# Unknown count of a first-order Boltzmann solver for a silicon MOSFET

An expansion in spherical harmonics turns the Boltzmann equation into coupled equations for expansion coefficients. If the odd coefficients can be eliminated and every coefficient is stored at the same number of points, an expansion of odd order $L$ leaves the fraction $L/[2(L+1)]$ of the unknowns. The problem below derives this fraction and applies it at $L=1$.

## Problem

Electrons in the semiconductor region of a silicon MOSFET are described by a model with one spherical parabolic band. The axes run along the channel from source to drain ($x$), into the depth ($y$) and across the width ($z$).

**Grid data**

| Quantity | Value |
|---|---|
| Spatial nodes along $x$, $y$, $z$ | 60, 20, 40 |
| Levels of total energy $H$ | 200 |
| Share of (node, level) pairs above the local band edge | 75 % |
| Node spacing along $x$ | 2 nm |

**Data at one face between two neighbours along $x$**

| Quantity | Value |
|---|---|
| Kinetic energy $E$ at the face | 0.1 eV |
| Isotropic occupation on the source side, $g_{\rm s}$ | 0.020 |
| Isotropic occupation on the drain side, $g_{\rm d}$ | 0.019 |
| Effective mass (assumed) | 0.3 electron masses |
| Scattering time $\tau$ at this energy (assumed) | 0.02 ps |

At this face the isotropic occupation does not vary along $y$ or $z$.

**Tasks**

1. Eliminate the odd coefficients at $L=1$ and state the condition for the elimination.
2. Derive the fraction of unknowns left at any odd $L$, with every coefficient stored at the same number of points.
3. Count the unknowns before and after elimination at $L=1$, with every coefficient stored at every active pair.
4. Repeat the count for one energy level above the highest band edge, on a staggered grid.
5. Recover the eliminated coefficient at the given face, and find the mean electron velocity there.

## Premises and conventions

- The state is steady, and occupations are low enough that the Pauli factors are set to one.
- $V(\mathbf r)$ is the band-edge energy of the electron, $\mathbf F=-\nabla V$ is the force, and $H=E+V$ is the total energy.
- The direction of the wave vector is the unit vector $\mathbf n$. The speed is $v=\sqrt{2E/m}$, with $m$ the effective mass.
- The occupation is written $g(\mathbf r,H,\mathbf n)$. Spatial derivatives are taken at fixed $H$ and $\mathbf n$.
- A pair of node and level is active if $H>V$ there.
- Scattering is local in space, and its transition rates do not depend on the directions before and after the event.
- Harmonics are real, with one coefficient for each pair $(l,m_l)$. "Even" and "odd" refer to $l$.

## Solution

### 1. Elimination at first order

Since $H$ is conserved during free flight, the Boltzmann equation contains no derivative with respect to $H$:

$$v\,\mathbf n\cdot\nabla g+\frac{1}{mv}\,\mathbf F\cdot\nabla_{\mathbf n}g=J[g_0]-\frac{g}{\tau}.$$

Here $\nabla_{\mathbf n}$ is the gradient on the unit sphere. The in-scattering term $J$ depends on the isotropic part $g_0$ alone, because the rates are independent of direction. It has no angular dependence itself.

The first-order expansion is

$$g=g_0(\mathbf r,H)+\mathbf n\cdot\mathbf a(\mathbf r,H).$$

The three components of $\mathbf n$ are proportional to the three real harmonics with $l=1$. There are thus four coefficients: one even and three odd.

**Even equation.** Average over the sphere. The two averages needed are

$$\langle n_i n_j\rangle=\tfrac13\delta_{ij},\qquad \langle\nabla_{\mathbf n}(\mathbf n\cdot\mathbf a)\rangle=\langle\mathbf a-\mathbf n(\mathbf n\cdot\mathbf a)\rangle=\tfrac23\mathbf a.$$

They give

$$\frac v3\nabla\cdot\mathbf a+\frac{2}{3mv}\mathbf F\cdot\mathbf a=J[g_0]-\frac{g_0}{\tau}.$$

From $v^2=2(H-V)/m$ follows $\nabla v^2=2\mathbf F/m$, so the left side is a divergence divided by $3v$:

$$\frac{1}{3v}\nabla\cdot(v^2\mathbf a)=J[g_0]-\frac{g_0}{\tau}.$$

**Odd equation.** Multiply the Boltzmann equation by $3\mathbf n$ and average. The term $J$ drops out, and so do the streaming terms with $\mathbf a$, which are even in $\mathbf n$. What remains is

$$v\nabla g_0=-\frac{\mathbf a}{\tau}.$$

The odd scattering block is therefore diagonal, with entry $1/\tau$ at each point and energy. For finite, positive $\tau$ it is invertible locally:

$$\mathbf a=-v\tau\nabla g_0.$$

Insertion into the even equation leaves one equation for one coefficient:

$$-\frac{1}{3v}\nabla\cdot\left(v^3\tau\nabla g_0\right)=J[g_0]-\frac{g_0}{\tau}.$$

**The same step on a grid.** Take a closed line of two boxes of width $d$ at one energy level, with one face between them. Multiply the even equation in box $i$ by the speed there. Let $\gamma_i$ be that speed times the net rate of scattering out of the level, and let $q_i$ collect the arrivals from other levels. With $v$, $\tau$ and $a$ taken at the face,

$$\gamma_1g_1+\frac{v^2a}{3d}=q_1,\qquad \gamma_2g_2-\frac{v^2a}{3d}=q_2,\qquad \frac vd(g_2-g_1)+\frac a\tau=0.$$

The third equation gives $a=-v\tau(g_2-g_1)/d$, and the other two become

$$\begin{pmatrix}\gamma_1+\kappa&-\kappa\\-\kappa&\gamma_2+\kappa\end{pmatrix}\begin{pmatrix}g_1\\g_2\end{pmatrix}=\begin{pmatrix}q_1\\q_2\end{pmatrix},\qquad \kappa=\frac{v^3\tau}{3d^2}.$$

Both $\gamma_i$ and $\kappa$ have the unit m/s². The elimination changes the number of unknowns and leaves the solution for $g_1$ and $g_2$ as it was.

### 2. The fraction at any odd order

A harmonic of degree $l$ has parity $(-1)^l$ under $\mathbf n\to-\mathbf n$. The streaming operator changes sign under this reflection, so it couples even harmonics to odd ones and odd to even. The scattering operator preserves parity. With the coefficients sorted into vectors $g_{\rm e}$ and $g_{\rm o}$, the truncated system reads

$$T_{\rm eo}\,g_{\rm o}=C_{\rm e}\,g_{\rm e},\qquad T_{\rm oe}\,g_{\rm e}=-\Gamma\,g_{\rm o}.$$

Under the premises above, $\Gamma$ is diagonal with entries $1/\tau$ for every odd $l$. Hence $g_{\rm o}=-\Gamma^{-1}T_{\rm oe}\,g_{\rm e}$, and the even coefficients are the unknowns that remain:

$$-T_{\rm eo}\Gamma^{-1}T_{\rm oe}\,g_{\rm e}=C_{\rm e}\,g_{\rm e}.$$

Degree $l$ has $2l+1$ harmonics. All degrees up to $L$ together have

$$N_{\rm all}=\sum_{l=0}^{L}(2l+1)=(L+1)^2.$$

For odd $L$ write $L=2p-1$. The even degrees are $l=2j$ with $j=0,\dots,p-1$, so

$$N_{\rm even}=\sum_{j=0}^{p-1}(4j+1)=p(2p-1)=\frac{L(L+1)}2.$$

The difference is $N_{\rm odd}=(L+1)(L+2)/2$. If each coefficient is stored at the same number of points, the fraction left is

$$\boxed{\frac{N_{\rm even}}{N_{\rm all}}=\frac{L}{2(L+1)}}$$

| $L$ | All harmonics | Even harmonics | Fraction left |
|---|---|---|---|
| 1 | 4 | 1 | 0.250 |
| 3 | 16 | 6 | 0.375 |
| 5 | 36 | 15 | 0.417 |

Written as $\tfrac12-\tfrac{1}{2(L+1)}$, the fraction grows with $L$ and tends to $\tfrac12$. Among odd orders, the first order thus has the largest relative saving.

The plot below shows the fraction left against the order $L$, with every coefficient stored at the same number of points; only the marked odd orders have a meaning, and the line guides the eye. The fraction starts at $\tfrac14$ for $L=1$, rises most between the lowest orders and then approaches $\tfrac12$ slowly from below.

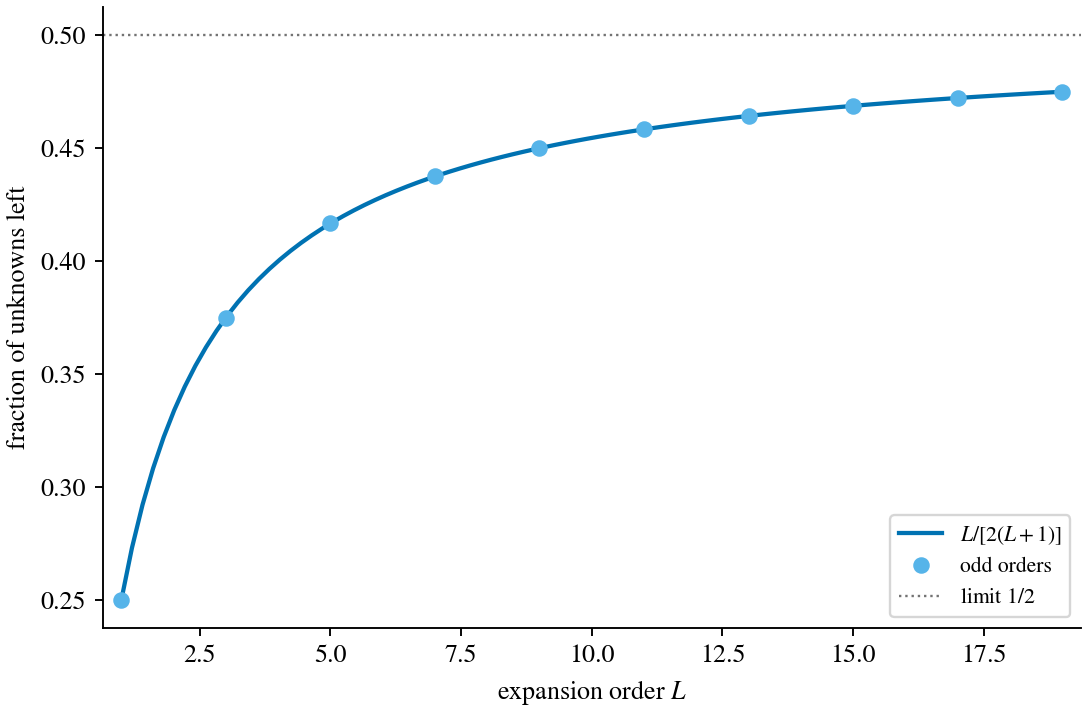

### 3. Count for the MOSFET

The number of active pairs is the product of the three node numbers, the number of levels and the active share:

$$P=s\,N_xN_yN_zN_H.$$

This gives $P=$ 7.20 × 10⁶. At $L=1$:

- before elimination, $4P=$ 2.88 × 10⁷ unknowns;
- after elimination, $P=$ 7.20 × 10⁶ unknowns;
- eliminated, $3P=$ 2.16 × 10⁷ unknowns.

One quarter of the unknowns is left. At $L=3$ on the same pairs, the reduced system would have $6P=$ 4.32 × 10⁷ unknowns, more than the full first-order system.

### 4. Count on a staggered grid

Now store $g_0$ at the nodes, each the centre of a box, and store each component of $\mathbf a$ at the faces normal to it. The normal component is set to zero on outer faces, and contacts act through source terms in their boxes. Outer faces then carry no unknown.

At a level above the highest band edge, all nodes and interior faces are active. Their numbers are

$$P_{\rm e}=N_xN_yN_z,$$

$$F_{\rm int}=(N_x-1)N_yN_z+N_x(N_y-1)N_z+N_xN_y(N_z-1).$$

The data give $P_{\rm e}=$ 48000 and $F_{\rm int}=$ 1.40 × 10⁵. The fraction left is

$$\frac{P_{\rm e}}{P_{\rm e}+F_{\rm int}},$$

which equals 0.2559. It exceeds $\tfrac14$ because $F_{\rm int}<3P_{\rm e}$. The reduced system has one unknown per node in both storage schemes; the difference lies in the number of odd unknowns before elimination.

### 5. Recovery of the odd coefficient

The speed at the face follows from the kinetic energy and the assumed mass:

$$v=\sqrt{\frac{2E}{m}},$$

which is 3.42 × 10⁷ cm/s. Multiplied by the assumed scattering time, it gives the length $v\tau=$ 6.85 nm. The eliminated component is

$$a_x=-v\tau\,\frac{g_{\rm d}-g_{\rm s}}{d},$$

a length divided by a length, times a pure number. The result is $a_x=$ 0.00342. The positive sign means that more electrons move towards the drain than towards the source.

For the mean velocity, interpolate the isotropic part at the face as $g_{\rm f}=(g_{\rm s}+g_{\rm d})/2=$ 0.0195. Since $a_y=a_z=0$ there,

$$\langle v_x\rangle=\frac{\langle v\,n_x(g_{\rm f}+n_xa_x)\rangle}{\langle g_{\rm f}+n_xa_x\rangle}=\frac{v\,a_x}{3g_{\rm f}}.$$

This is 2.00 × 10⁶ cm/s at the given energy. Because $a_x<g_{\rm f}$, the occupation $g_{\rm f}+n_xa_x$ is positive in every direction.

## Answer

At $L=1$ with equal storage, elimination reduces 2.88 × 10⁷ unknowns to 7.20 × 10⁶, the fraction $\tfrac14$. On the staggered slice the fraction is 0.2559. At the given face the model yields $a_x=$ 0.00342 and a mean velocity of 2.00 × 10⁶ cm/s towards the drain.